\section{Pinning parameter from interface bond polarisation}

Charge transfer within the metal--oxygen bonds of a gate interface creates a dipole layer. The dipole opposes the difference between the metal work function and a reference level of the oxide, so the effective work function follows the metal work function with a slope $S$ below one. Two derivations of $S$ follow, the first from thermodynamic equilibrium and the second from the quantum mechanics of a single bond.

\subsection{Quantities and conventions}

Let $e>0$ be the elementary charge. The interface carries $N$ identical bonds per unit area, and $q$ is the number of electrons per bond that move from the metal side to the oxide side. A negative $q$ means transfer in the opposite direction. The centroids of the two transferred charges lie a distance $d$ apart, in a layer of permittivity $\varepsilon_i$. This permittivity contains every polarisation except the charge transfer itself.

Three energies fix the level alignment:
\begin{itemize}
\item $\phi_M$ is the work function of the metal, measured from its Fermi level to the local vacuum level on the metal side.
\item $\phi_0$ is the depth of the oxide-side bond level at $q=0$, measured from the local vacuum level on the oxide side.
\item $\phi_{\mathrm{eff}}$ is the effective work function, measured from the metal Fermi level to the local vacuum level on the oxide side.
\end{itemize}
The pinning parameter is
\begin{equation}
S=\frac{d\phi_{\mathrm{eff}}}{d\phi_M},
\label{eq:def}
\end{equation}
taken at fixed $N$, $d$, $\varepsilon_i$, $\phi_0$ and bond stiffness. The value $S=1$ means no pinning, and $S=0$ means complete pinning at $\phi_0$.

\subsection{The electrostatic step}

Let $x$ point from the metal into the oxide, and let the field vanish on both sides of the layer. For a planar-averaged charge density $\rho(x)$, Poisson's equation and one integration by parts give the change of electrostatic potential across the layer,
\begin{equation}
\Delta\varphi=\frac{1}{\varepsilon_i}\int x\,\rho(x)\,dx .
\label{eq:moment}
\end{equation}
The metal side carries the charge $+eNq$ per area and the oxide side carries $-eNq$. With centroids a distance $d$ apart, the integral equals $-eNqd$. An electron has the potential energy $-e\varphi$, so its energy is higher on the oxide side by
\begin{equation}
-e\,\Delta\varphi=Kq,\qquad K=\frac{e^2Nd}{\varepsilon_i}.
\label{eq:K}
\end{equation}
The vacuum level on the metal side therefore lies $Kq$ below that on the oxide side, and
\begin{equation}
\phi_{\mathrm{eff}}=\phi_M+Kq .
\label{eq:eff}
\end{equation}
Both derivations use this step. They differ in how they determine $q$.

\subsection{First derivation: equal electrochemical potentials}

Treat the metal as an electron reservoir and the oxide side of each bond as a subsystem that accepts a continuous charge $q$. Apart from the planar electrostatic energy contained in $K$, the energy of this subsystem is
\begin{equation}
w(q)=-\phi_0\,q+\tfrac12 Uq^2 .
\label{eq:w}
\end{equation}
This defines $U$: the cost of transfer is $\tfrac12Uq^2$ per bond, with $U>0$. If the cost were written as $Uq^2$ instead, $2U$ would replace $U$ in all that follows. The planar electrostatic energy is left out of $U$ so that it is counted once.

Take the vacuum level on the oxide side as the zero of energy. The electrochemical potential of the oxide-side subsystem is then
\begin{equation}
\mu_O=\frac{dw}{dq}=-\phi_0+Uq .
\end{equation}
The metal Fermi level lies $\phi_M$ below the metal-side vacuum level, which itself lies at $-Kq$. Hence
\begin{equation}
\mu_M=-\phi_M-Kq .
\end{equation}
Equilibrium requires $\mu_M=\mu_O$, which gives
\begin{equation}
q=\frac{\phi_0-\phi_M}{U+K}.
\label{eq:q}
\end{equation}
A metal with $\phi_M<\phi_0$ gives electrons to the oxide side. Inserting this charge into \eqref{eq:eff} yields
\begin{equation}
\phi_{\mathrm{eff}}=\phi_M+\frac{K}{U+K}\,(\phi_0-\phi_M)
=S\phi_M+(1-S)\phi_0 ,
\label{eq:mix}
\end{equation}
with
\begin{equation}
\boxed{\,S=\frac{U}{U+K}=\frac{1}{1+\dfrac{e^2Nd}{\varepsilon_iU}}\,}
\label{eq:S}
\end{equation}
Since $U$ and $K$ are positive, $0<S<1$, and $\phi_{\mathrm{eff}}$ lies between $\phi_M$ and $\phi_0$ whenever these differ. A stiff bond, $U\gg K$, brings $S$ towards one. A soft bond, $U\ll K$, brings it towards zero.

\subsection{Second derivation: self-consistent response of a two-orbital bond}

Now describe each bond by one orbital on the metal side and one on the oxide side, coupled by a hopping energy $t>0$. The two orbitals are orthogonal and share two electrons of opposite spin. At $q=0$ each orbital holds one electron. The metal-side orbital is taken to lie at the metal Fermi level, and the oxide-side orbital lies $\phi_0$ below the oxide-side vacuum level.

Let $\delta$ be the energy by which the oxide-side orbital lies below the metal-side orbital. Relative to their mean energy, the one-electron Hamiltonian in the order (metal side, oxide side) is
\begin{equation}
H=\begin{pmatrix}\delta/2&-t\\-t&-\delta/2\end{pmatrix},
\qquad
E_\pm=\pm\tfrac12\sqrt{\delta^2+4t^2}.
\label{eq:H}
\end{equation}
Both electrons occupy the lower level. Let $c_M$ and $c_O$ be its real amplitudes. The Hellmann--Feynman theorem gives
\begin{equation}
\frac{dE_-}{d\delta}=\tfrac12\left(c_M^2-c_O^2\right)
=-\frac{\delta}{2\sqrt{\delta^2+4t^2}} .
\end{equation}
With $c_M^2+c_O^2=1$, the charge gained by the oxide side is
\begin{equation}
q=2c_O^2-1=c_O^2-c_M^2=\frac{\delta}{\sqrt{\delta^2+4t^2}} .
\label{eq:qdelta}
\end{equation}

The transferred charge acts back on the orbital energies. By \eqref{eq:K} it raises the oxide-side orbital relative to the metal-side orbital by $Kq$. Self-consistency therefore demands
\begin{equation}
\delta=\phi_0-\phi_M-Kq(\delta).
\label{eq:sc}
\end{equation}
The function $\delta+Kq(\delta)$ rises continuously from $-\infty$ to $+\infty$, so there is one solution for each $\phi_M$. Comparison with \eqref{eq:eff} gives $\phi_{\mathrm{eff}}=\phi_0-\delta$. Differentiating \eqref{eq:sc} with respect to $\phi_M$ then yields
\begin{equation}
S(\delta)=-\frac{d\delta}{d\phi_M}
=\frac{1}{1+K\,dq/d\delta}
=\left[1+\frac{4Kt^2}{(\delta^2+4t^2)^{3/2}}\right]^{-1}.
\label{eq:Sdelta}
\end{equation}
At $\delta=0$ this becomes
\begin{equation}
S(0)=\frac{1}{1+K/(2t)} ,
\end{equation}
which is \eqref{eq:S} with
\begin{equation}
U=2t=(E_+-E_-)\big|_{\delta=0}.
\label{eq:U2t}
\end{equation}
In this model the stiffness $U$ is the splitting between the filled and the empty level of the unpolarised bond.

The same identification follows from the energy. At a prescribed $q$ the amplitudes are $c_M=\sqrt{(1-q)/2}$ and $c_O=\sqrt{(1+q)/2}$. The hopping energy of the two electrons is then
\begin{equation}
-4t\,c_Mc_O=-2t\sqrt{1-q^2}=-2t+\tfrac12(2t)q^2+O(q^4).
\end{equation}
The quadratic term has the form assumed in \eqref{eq:w}, including its factor $\tfrac12$.

\subsection{Pinning without gap states}

The two levels in \eqref{eq:H} are separated by $\sqrt{\delta^2+4t^2}\ge 2t$. The metal Fermi level coincides with the metal-side orbital energy, $\delta/2$ above the mean. Because $|\delta|<\sqrt{\delta^2+4t^2}$, it lies between the filled and the empty level for every $\delta$. The bond has no level at the Fermi energy, yet $S<1$. Pinning in this model comes from a change in the shape of a filled orbital.

A comparison makes the point sharper. Suppose that, instead of the bonds, a continuum of interface states with constant density $D$ per area and energy lay at the distance $d$. A relative shift $\delta$ would fill $D\delta$ electrons per area. The linear bond response fills $Nq=(N/U)\delta$. With the same electrostatic step, the two interfaces have equal $S$ if
\begin{equation}
D=\frac{N}{U}.
\label{eq:D}
\end{equation}
A value of $S$ alone therefore does not distinguish the two mechanisms.

\subsection{Aluminium--oxygen bonds on silicon dioxide}

Consider a model interface between an Al(100) gate and SiO$_2$. The work function of Al(100) is 4.31 eV (compiled value, Tran 2019), and it is taken to persist as $\phi_M$ at the interface. The other parameters are assumed: $U=$ 9 eV, $N=$ 5 × 10¹⁴ cm$^{-2}$, $d=$ 0.2 nm, $\varepsilon_i/\varepsilon_0=$ 4 and $\phi_0=$ 5 eV. The results belong to this model.

Equation \eqref{eq:K} gives $K=$ 4.52 eV, and \eqref{eq:S} gives
\begin{equation}
S=\frac{1}{1+K/U}=\text{0.665} .
\end{equation}
Each bond moves 0.0510 electrons towards the oxide. The effective work function is 4.54 eV, which lies above $\phi_M$ by 0.231 eV. The equivalent density of states from \eqref{eq:D} is 5.56 × 10¹³ cm$^{-2}$\,eV$^{-1}$, although the two-orbital bond has no level at the Fermi energy.

The plot below shows $S$ from \eqref{eq:S} against the bond density $N$ for three stiffnesses $U$, with $d=$ 0.2 nm and $\varepsilon_i/\varepsilon_0=$ 4 held fixed. Each curve starts at $S=1$ without bonds and falls as $N$ grows, more steeply for the softer bond. At the bond density of the model interface, $S$ rises from 0.499 for $U=$ 4.5 eV to 0.799 for $U=$ 18 eV.

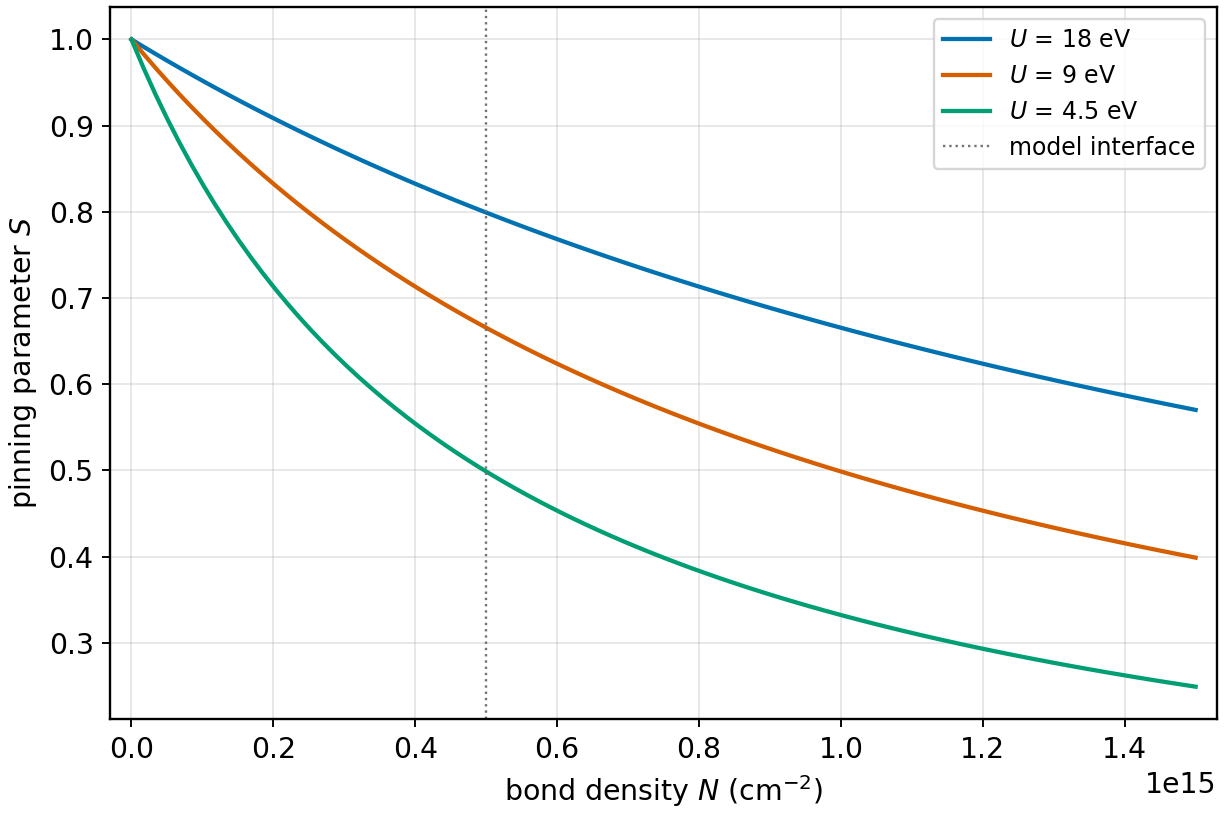

The second derivation also gives the result beyond linear response. With $2t=U$, the numerical solution of \eqref{eq:sc} is $\delta=$ 0.459 eV. The corresponding effective work function is lower than the linear value by 0.200 meV. The local slope from \eqref{eq:Sdelta} is 0.6664, compared with 0.6655 at $\delta=0$.

\subsection{What each route assumes}

Both routes assume identical bonds that carry the same $q$, a planar-averaged dipole step, and no other interface charge. They also keep $N$, $d$, $\varepsilon_i$ and $\phi_0$ fixed while $\phi_M$ changes. Beyond these shared premises they differ.

\begin{itemize}
\item \textbf{Electrochemical equilibrium.} The metal is a reservoir whose $\phi_M$ does not depend on $q$, and the bond energy is quadratic in a continuous $q$. No Hamiltonian is needed. The stiffness $U$ may include local electrostatic and exchange contributions, provided that their sum is quadratic in $q$. The route does not determine the origin of $U$, and under its premises \eqref{eq:mix} is linear in $\phi_M$.

\item \textbf{Two-orbital response.} The bond is a closed two-electron system in its ground state, and its metal-side orbital follows the metal Fermi level. The electrons interact through the planar mean field $Kq$ alone, and the hopping $t$ does not depend on $q$. No quadratic energy is postulated. The route derives $U=2t$ and supplies the slope at finite $\delta$, while the boxed result is its value at $\delta=0$.
\end{itemize}

The first route thus allows a more general source of stiffness, whereas the second explains one such source and extends the response beyond the quadratic energy.